# Permanent imprint fraction of a Burgers polymer

## Problem

A polymer film that obeys the Burgers model is pressed at constant stress for a time $T$ and is then released at the same temperature.

**(a)** Find the strain during pressing and after release.

**(b)** Find the fraction $f$ of the strain at the end of pressing that remains permanently, and account for the rest.

**(c)** Check the solution by superposition and by an energy balance.

**(d)** Determine how $f$ depends on the hold time and on the coefficients of the model. Find the hold time that gives a prescribed fraction, and the waiting time that brings the recovery within a prescribed tolerance.

**(e)** Evaluate the results for a model of a PMMA resist pressed 10 K above its glass transition for 60 s.

## Premises and conventions

The symbol $T$ denotes the hold time, and temperature is written $\Theta$. A dot denotes a derivative with respect to the time $t$. The arguments $T^-$ and $T^+$ denote the limits just before and just after release.

**P1. Geometry and signs.** The pressed region is a layer of initial thickness $h_0$, loaded uniformly along its normal. It slides without friction on stamp and substrate, and its edges are free, so the stress is uniaxial and homogeneous. Stress $\sigma$ and strain $\varepsilon$ are counted positive in compression. If $h(t)$ is the current thickness, the strain and the imprint depth $d$ are

$$\varepsilon=\frac{h_0-h}{h_0},\qquad d=h_0-h=h_0\,\varepsilon .$$

**P2. Small strain and quasi-static motion.** The kinematics are linear: the stress is referred to the initial area, and the strains of elements in series add. The model has no inertia, so elements in series carry the same stress at each instant.

**P3. Burgers model.** Three elements are connected in series:

1. a spring of modulus $E_1$, with strain $\varepsilon_1$;
2. a Kelvin–Voigt element, consisting of a spring of modulus $E_2$ in parallel with a dashpot of viscosity $\eta_2$, with strain $\varepsilon_2$;
3. a free dashpot of viscosity $\eta$, with strain $\varepsilon_3$.

A spring carries a stress equal to its modulus times its strain. A dashpot carries a stress equal to its viscosity times its strain rate. All four coefficients refer to the uniaxial loading of P1, and they are positive, finite and independent of stress and strain. The retardation time of the Kelvin–Voigt element is defined by

$$\tau=\frac{\eta_2}{E_2}.$$

**P4. Constant temperature.** The temperature is uniform and keeps the same value during pressing and during the whole recovery. The four coefficients are constant in time, and there is no thermal strain.

**P5. Initial state.** Before $t=0$ the film is free of stress, and $\varepsilon_1=\varepsilon_2=\varepsilon_3=0$.

**P6. Load.** With $\sigma_0>0$ and $T>0$, the stress is

$$\sigma(t)=\begin{cases}\sigma_0, & 0<t<T,\\ 0, & t>T.\end{cases}$$

Each jump is understood as the limit of a monotonic ramp whose duration tends to zero. After release no force acts on the film: the model contains neither adhesion to the stamp nor surface tension.

## (a) Strain during pressing and after release

### Step 1. Equations of the elements

By P2 the three elements carry the same stress $\sigma$, and the total strain is

$$\varepsilon=\varepsilon_1+\varepsilon_2+\varepsilon_3. \tag{1}$$

The first spring obeys

$$\varepsilon_1=\frac{\sigma}{E_1}. \tag{2}$$

The two branches of the Kelvin–Voigt element are in parallel, so they share the strain $\varepsilon_2$ and their stresses add: $\sigma=E_2\varepsilon_2+\eta_2\dot\varepsilon_2$. Division by $E_2$ and the definition of $\tau$ give

$$\tau\dot\varepsilon_2+\varepsilon_2=\frac{\sigma}{E_2}. \tag{3}$$

The free dashpot obeys

$$\dot\varepsilon_3=\frac{\sigma}{\eta}. \tag{4}$$

Since P6 prescribes the stress, equations (2), (3) and (4) are uncoupled and can be solved one at a time.

### Step 2. Solution for a bounded stress history

By P4, $\tau$ is constant, so $e^{t/\tau}$ is an integrating factor of (3). Multiplying (3) by $e^{t/\tau}/\tau$ turns its left side into a derivative:

$$\frac{d}{dt}\left(\varepsilon_2\,e^{t/\tau}\right)=\frac{\sigma(t)}{E_2\tau}\,e^{t/\tau}.$$

Integrate from $0$ to $t$, use $\varepsilon_2(0)=0$ from P5, and multiply by $e^{-t/\tau}$:

$$\varepsilon_2(t)=\frac{1}{E_2\tau}\int_0^t e^{-(t-s)/\tau}\,\sigma(s)\,ds. \tag{5}$$

Equation (4) integrates directly, with $\varepsilon_3(0)=0$:

$$\varepsilon_3(t)=\frac{1}{\eta}\int_0^t\sigma(s)\,ds. \tag{6}$$

The integral of a bounded function is continuous in its upper limit. Hence $\varepsilon_2$ and $\varepsilon_3$ are continuous in time, even at an instant when the stress jumps. By (2), a stress jump $\Delta\sigma$ therefore changes the total strain by $\Delta\sigma/E_1$. This is the matching condition at $t=0$ and at $t=T$.

### Step 3. The hold, $0<t<T$

Put $\sigma=\sigma_0$ in (5):

$$\varepsilon_2(t)=\frac{\sigma_0}{E_2\tau}\,e^{-t/\tau}\,\tau\left(e^{t/\tau}-1\right)=\frac{\sigma_0}{E_2}\left(1-e^{-t/\tau}\right). \tag{7}$$

Equations (2) and (6) give $\varepsilon_1=\sigma_0/E_1$ and $\varepsilon_3=\sigma_0t/\eta$. Their sum with (7) is proportional to the stress:

$$\varepsilon(t)=\sigma_0J(t),\qquad J(t)=\frac{1}{E_1}+\frac{1-e^{-t/\tau}}{E_2}+\frac{t}{\eta}. \tag{8}$$

The function $J$ is the creep compliance. Its derivative, $\dot J=e^{-t/\tau}/(E_2\tau)+1/\eta$, is positive, so the strain rises throughout the hold. At the end of the hold it has reached

$$\varepsilon(T^-)=\sigma_0\left[\frac{1}{E_1}+\frac{1-e^{-T/\tau}}{E_2}+\frac{T}{\eta}\right]. \tag{9}$$

### Step 4. The instant of release

At $t=T$ the stress jumps by $-\sigma_0$. By the matching condition of Step 2, the first spring returns to zero strain while the other two elements keep their strains:

$$\varepsilon(T^+)=\varepsilon(T^-)-\frac{\sigma_0}{E_1}=\sigma_0\left[\frac{1-e^{-T/\tau}}{E_2}+\frac{T}{\eta}\right]. \tag{10}$$

### Step 5. Recovery, $t>T$

The stress now vanishes, so $\varepsilon_1=0$, and the integrals in (5) and (6) receive no contribution from $s>T$. Equation (5) becomes

$$\varepsilon_2(t)=\frac{\sigma_0}{E_2\tau}\int_0^T e^{-(t-s)/\tau}\,ds=\frac{\sigma_0}{E_2}\,e^{-t/\tau}\left(e^{T/\tau}-1\right).$$

Taking the factor $e^{T/\tau}$ out of the bracket gives

$$\varepsilon_2(t)=\frac{\sigma_0}{E_2}\left(1-e^{-T/\tau}\right)e^{-(t-T)/\tau}. \tag{11}$$

Thus the compressed spring $E_2$ drives its own dashpot back with the same time constant $\tau$ that governed the loading. The free dashpot has no spring in parallel. Its rate (4) is zero once the stress is removed, and it keeps the strain $\varepsilon_3=\sigma_0T/\eta$. The total strain after release is

$$\varepsilon(t)=\sigma_0\left[\frac{T}{\eta}+\frac{1-e^{-T/\tau}}{E_2}\,e^{-(t-T)/\tau}\right]. \tag{12}$$

As $t\to T^+$ this expression reduces to (10), as the matching condition requires. It decreases with $t$, so $\varepsilon(T^-)$ is the largest strain of the whole cycle. Equations (8) and (12) answer part (a).

## (b) The permanent fraction

### Step 6. The eventual strain

Because $\tau$ is positive and finite, the factor $e^{-(t-T)/\tau}$ in (12) tends to zero as $t\to\infty$. The permanent strain is therefore

$$\varepsilon_\infty=\lim_{t\to\infty}\varepsilon(t)=\frac{\sigma_0T}{\eta}. \tag{13}$$

It equals the strain accumulated by the free dashpot during the hold, and it contains none of $E_1$, $E_2$ and $\tau$.

### Step 7. The ratio

The permanent fraction is defined with respect to the strain under load just before release, $f=\varepsilon_\infty/\varepsilon(T^-)$. Divide (13) by (9); the stress $\sigma_0$ cancels:

$$\boxed{\,f=\frac{T/\eta}{\dfrac{1}{E_1}+\dfrac{1-e^{-T/\tau}}{E_2}+\dfrac{T}{\eta}}\,} \tag{14}$$

The three terms of the denominator are positive and the numerator is one of them, so $0<f<1$. Since $d=h_0\varepsilon$, the same number $f$ is the ratio of the final imprint depth to the depth at the end of pressing. Raising the stress deepens both in proportion and leaves $f$ unchanged. The range of validity of (14) is that of premises P1 to P6.

### Step 8. The recovered part

By (10), the strain $\sigma_0/E_1$ is recovered at the instant of release. By (11), the strain $\sigma_0(1-e^{-T/\tau})/E_2$ is recovered gradually afterwards. As fractions of $\varepsilon(T^-)=\sigma_0J(T)$, these instantaneous and delayed parts are

$$f_{\mathrm i}=\frac{1}{E_1J(T)},\qquad f_{\mathrm d}=\frac{1-e^{-T/\tau}}{E_2J(T)}. \tag{15}$$

Adding (14) and (15) reproduces $J(T)$ in the numerator, so

$$f+f_{\mathrm i}+f_{\mathrm d}=1.$$

The whole remainder $1-f$ is therefore recovered after isothermal release. In this notation, (12) reads

$$\frac{\varepsilon(t)}{\varepsilon(T^-)}=f+f_{\mathrm d}\,e^{-(t-T)/\tau},\qquad t>T. \tag{16}$$

The second term is positive, so the fraction of the depth that is still present at any finite time after release exceeds $f$.

## (c) Two checks

### Step 9. Superposition

Equations (1) to (4) are linear with constant coefficients, and the film starts from the relaxed state. These are the conditions of the Boltzmann superposition principle, by which the responses to successive stress steps add. The load of P6 is a step $+\sigma_0$ at $t=0$ followed by a step $-\sigma_0$ at $t=T$. For $t>T$ the principle gives

$$\varepsilon(t)=\sigma_0\left[J(t)-J(t-T)\right].$$

Insert $J$ from (8) and subtract term by term. The two terms $1/E_1$ cancel. The viscous terms leave $t/\eta-(t-T)/\eta=T/\eta$. The retarded terms leave

$$\frac{e^{-(t-T)/\tau}-e^{-t/\tau}}{E_2}=\frac{1-e^{-T/\tau}}{E_2}\,e^{-(t-T)/\tau}.$$

The sum of these contributions, multiplied by $\sigma_0$, is (12).

### Step 10. Energy balance

The power supplied per unit volume is $\sigma\dot\varepsilon$. Split $\dot\varepsilon$ according to (1), and in each term express $\sigma$ by the law of the corresponding element:

$$\sigma\dot\varepsilon=\frac{d}{dt}\left(\tfrac12E_1\varepsilon_1^2+\tfrac12E_2\varepsilon_2^2\right)+\eta_2\dot\varepsilon_2^{\,2}+\eta\,\dot\varepsilon_3^{\,2}.$$

The bracket is the stored elastic energy. It vanishes before pressing and again as $t\to\infty$. Over the full cycle, the net work must therefore equal the energy dissipated in the two dashpots.

The work done on the first spring is the change of $\sigma^2/(2E_1)$, which is zero over the cycle. The strains $\varepsilon_2$ and $\varepsilon_3$ do not change during the jumps, and the stress is zero after release. The net work per unit volume is thus the work done on these two elements during the hold:

$$w=\sigma_0\left[\varepsilon_2(T)+\varepsilon_3(T)\right]=\sigma_0^2\left[\frac{1-e^{-T/\tau}}{E_2}+\frac{T}{\eta}\right]. \tag{17}$$

The free dashpot moves at the rate $\sigma_0/\eta$ for the time $T$ and dissipates

$$q_3=\frac{\sigma_0^2T}{\eta}.$$

During the hold, (7) gives $\dot\varepsilon_2=\sigma_0e^{-t/\tau}/(E_2\tau)$. With $\eta_2=E_2\tau$, the Kelvin–Voigt dashpot then dissipates

$$q_{2,\mathrm{hold}}=\frac{\sigma_0^2}{E_2\tau}\int_0^Te^{-2t/\tau}\,dt=\frac{\sigma_0^2}{2E_2}\left(1-e^{-2T/\tau}\right).$$

During recovery, (11) gives $\dot\varepsilon_2=-\varepsilon_2/\tau$, and the same dashpot dissipates

$$q_{2,\mathrm{rec}}=\frac{E_2}{\tau}\int_T^\infty\varepsilon_2^2\,dt=\frac{\sigma_0^2}{2E_2}\left(1-e^{-T/\tau}\right)^2.$$

With $y=e^{-T/\tau}$, the identity $(1-y^2)+(1-y)^2=2(1-y)$ shows that the last two amounts add to $\sigma_0^2(1-e^{-T/\tau})/E_2$. Hence

$$q_3+q_{2,\mathrm{hold}}+q_{2,\mathrm{rec}}=w,$$

and the solution satisfies the energy balance.

## (d) Dependence on hold time and coefficients

### Step 11. Dimensionless form

Define three positive numbers,

$$x=\frac{T}{\tau},\qquad a=\frac{\eta}{E_1\tau},\qquad b=\frac{\eta}{E_2\tau}.$$

Multiplying the numerator and denominator of (14) by $\eta/\tau$ gives

$$f=\frac{x}{D(x)},\qquad D(x)=x+a+b\left(1-e^{-x}\right). \tag{18}$$

If both viscosities are multiplied by a common factor $\lambda$ at fixed moduli, then $\eta$ and $\tau$ change in the same ratio. The numbers $a$ and $b$ stay the same, and $x$ becomes $x/\lambda$. Such a change has the same effect on $f$ as dividing the hold time by $\lambda$.

### Step 12. Monotonic growth, limits and bounds

The quotient rule gives $df/dx=(D-xD')/D^2$, with $D'=1+be^{-x}$. Therefore

$$\frac{df}{dx}=\frac{a+b\left[1-(1+x)e^{-x}\right]}{D(x)^2}. \tag{19}$$

For $x>0$ the exponential series gives $e^x>1+x$, so the square bracket is positive. The permanent fraction increases strictly with the hold time.

As $x\to0$, the denominator $D$ tends to $a$, so $f/x\to1/a$. As $x\to\infty$, the product $x(1-f)=x\,[a+b(1-e^{-x})]/D$ tends to $a+b$. In the original variables these limits read

$$f\sim\frac{E_1T}{\eta}\quad(T\to0),\qquad 1-f\sim\frac{\eta}{T}\left(\frac1{E_1}+\frac1{E_2}\right)\quad(T\to\infty),$$

where $\sim$ means that the ratio of the two sides tends to 1. Thus $f$ rises continuously from 0 towards 1, and each value between them is reached at one hold time.

Inserting the inequalities $0<1-e^{-x}<1$ in (18) gives bounds for every hold time:

$$\frac{x}{x+a+b}<f<\frac{x}{x+a}. \tag{20}$$

The lower bound corresponds to a Kelvin–Voigt element at its full equilibrium strain $\sigma_0/E_2$, and the upper bound to one that has not moved.

The bounds (20) of Step 12 are plotted together with $f$ against the hold time, for the assumed coefficients of part (e), which give $\tau$ = 20 s, $a$ = 0.0500 and $b$ = 2.50. For the shortest holds the first spring supplies nearly all the recoverable strain, and $f$ follows the upper bound, growing in proportion to $T$. As the Kelvin–Voigt element takes up strain, $f$ crosses over to the lower bound, which it joins after a few retardation times and follows towards 1.

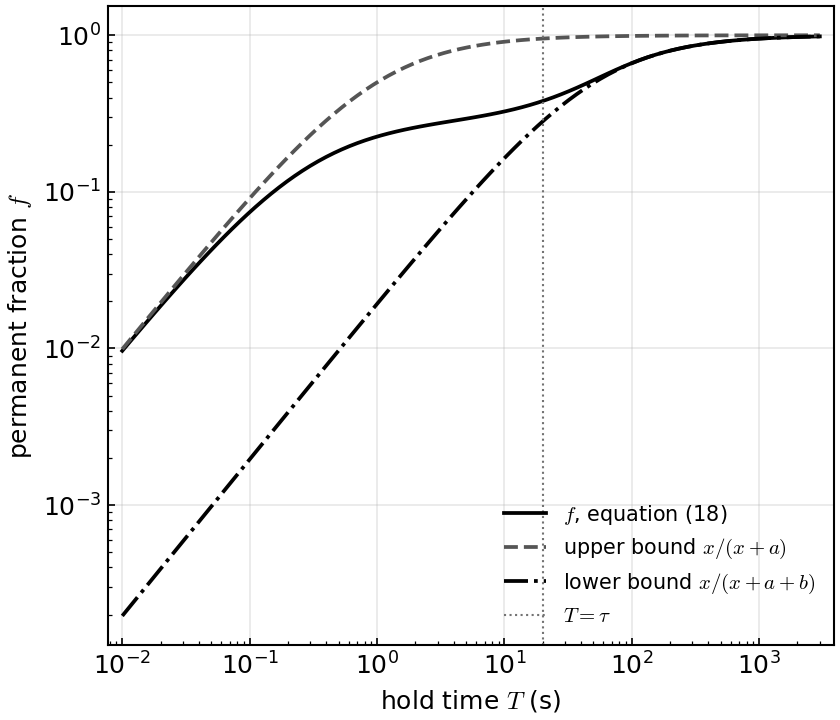

### Step 13. Sensitivity to the coefficients

Treat $E_1$, $E_2$, $\tau$ and $\eta$ as independent, and write $\ln f=\ln T-\ln\eta-\ln J(T)$. The derivatives of $J(T)$ with respect to $\ln\eta$, $\ln E_1$, $\ln E_2$ and $\ln\tau$ are $-T/\eta$, $-1/E_1$, $-(1-e^{-x})/E_2$ and $-xe^{-x}/E_2$. With (14) and (15) it follows that

$$\frac{\partial\ln f}{\partial\ln\eta}=-(1-f),\qquad \frac{\partial\ln f}{\partial\ln E_1}=f_{\mathrm i},$$

$$\frac{\partial\ln f}{\partial\ln E_2}=f_{\mathrm d},\qquad \frac{\partial\ln f}{\partial\ln\tau}=\frac{xe^{-x}}{E_2J(T)}.$$

A lower viscosity $\eta$ raises $f$ by increasing the permanent strain (13). Stiffer springs or a longer retardation time raise $f$ by reducing the recoverable strain, and they leave the permanent strain unchanged.

### Step 14. Hold time for a prescribed fraction

Let the target be $f_*$, with $0<f_*<1$, and put $r=f_*/(1-f_*)$. By (18), $f/(1-f)=x/[a+b(1-e^{-x})]$, so the condition $f=f_*$ is equivalent to

$$g(x)\equiv x-r(a+b)+rb\,e^{-x}=0.$$

Substitute $u=x-r(a+b)$. The condition becomes $u=-rb\,e^{-r(a+b)}e^{-u}$, or

$$u\,e^{u}=z,\qquad z=-rb\,e^{-r(a+b)}.$$

The function $ve^{-v}$ has the maximum $1/e$, reached at $v=1$. Taking $v=rb$ and noting that $e^{-ra}<1$ shows that $-1/e<z<0$. In this interval $ue^u=z$ has two real solutions, the branches $W_0(z)$ and $W_{-1}(z)$ of the Lambert function, with $W_{-1}<-1<W_0<0$.

To choose between them, note that $g(0)=-ra$ is negative, while $g\to+\infty$ as $x\to\pm\infty$. One root of $g$ is therefore negative and the other positive. A hold time is positive, so the larger root is required, and it belongs to $W_0$:

$$T_*=\tau\left[r(a+b)+W_0\!\left(-rb\,e^{-r(a+b)}\right)\right]. \tag{21}$$

Because $-1<W_0<0$, the time $T_*$ is shorter than $r\eta\,(1/E_1+1/E_2)$ by less than one retardation time.

### Step 15. Waiting time after release

By (16), the strain that has yet to recover, measured relative to the permanent strain, is

$$\frac{\varepsilon(t)-\varepsilon_\infty}{\varepsilon_\infty}=\frac{f_{\mathrm d}}{f}\,e^{-(t-T)/\tau}.$$

Let $\delta>0$ be the tolerance on this quantity. If $f_{\mathrm d}/f\le\delta$, the tolerance is met immediately after release. Otherwise, setting the right side equal to $\delta$ and taking logarithms gives the waiting time, counted from release:

$$t_{\mathrm w}=\tau\ln\frac{f_{\mathrm d}}{\delta f}. \tag{22}$$

## (e) Numerical illustration

A PMMA resist is held 10 K above its glass transition temperature $\Theta_{\mathrm g}$, pressed for $T$ = 60 s, and left to recover at the same temperature. The stress is $\sigma_0$ = 40 kPa and the initial thickness is $h_0$ = 200 nm.

The resist is represented by a model Burgers polymer under P1 to P6, with the assumed coefficients below. The temperature enters through these coefficients, which are assigned to the pressing temperature. All results that follow belong to this model and are not material data for PMMA.

| Coefficient | Assumed value |
|---|---|
| Instantaneous modulus $E_1$ | 100 MPa |
| Retarded modulus $E_2$ | 2 MPa |
| Retardation time $\tau$ | 20 s |
| Flow viscosity $\eta$ | 100 MPa·s |

These values imply $\eta_2$ = 40 MPa·s. The dimensionless numbers are $x$ = 3, $a$ = 0.0500 and $b$ = 2.50.

**Compliance at the end of the hold.** The three terms of (8) at $t=T$ are:

- instantaneous, $1/E_1$ = 0.0100 MPa⁻¹;
- retarded, $(1-e^{-T/\tau})/E_2$ = 0.475 MPa⁻¹;
- viscous, $T/\eta$ = 0.600 MPa⁻¹.

Their sum is $J(T)$ = 1.085 MPa⁻¹.

**Fractions.** Equation (14) gives the permanent fraction

**$f$ = 0.553.**

It lies between the bounds 0.541 and 0.984 of (20). By (15), the fraction recovered at once is $f_{\mathrm i}$ = 0.00922, and the fraction recovered with delay is $f_{\mathrm d}$ = 0.438.

**Strain and depth.** Equations (8), (10), (12) and (13), with $d=h_0\varepsilon$, give the following history.

| Instant | Strain (%) | Depth (nm) |
|---|---|---|
| Just after loading | 0.04 | 0.08 |
| Halfway through the hold | 2.79 | 5.59 |
| Just before release | 4.34 | 8.68 |
| Just after release | 4.30 | 8.60 |
| $\tau$ after release | 3.10 | 6.20 |
| $3\tau$ after release | 2.49 | 4.99 |
| $t\to\infty$ | 2.40 | 4.80 |

For a tolerance $\delta$ = 0.01, equation (22) gives a waiting time of 87.4 s after release.

**Energy.** The net work (17) is 1.720 kJ/m³. The free dashpot dissipates 0.960 kJ/m³. The Kelvin–Voigt dashpot dissipates 0.399 kJ/m³ during the hold and 0.361 kJ/m³ during recovery. The three amounts add up to the net work.

**Hold time for a target.** By (21), a permanent fraction of 0.5 requires a hold of 46.0 s, and a fraction of 0.9 requires 459 s. For the longer hold, the stress $\sigma_0J(T)/J(T_*)$ = 8.51 kPa gives the same depth at the end of pressing as before, and the permanent depth is then 7.81 nm.

**Answer.** After the hold of 60 s, the model film is compressed by 8.68 nm. On isothermal release it regains 0.080 nm at once and a further 3.80 nm with the time constant $\tau$. An imprint of 4.80 nm remains, which is 55.3 % of the depth at the end of pressing.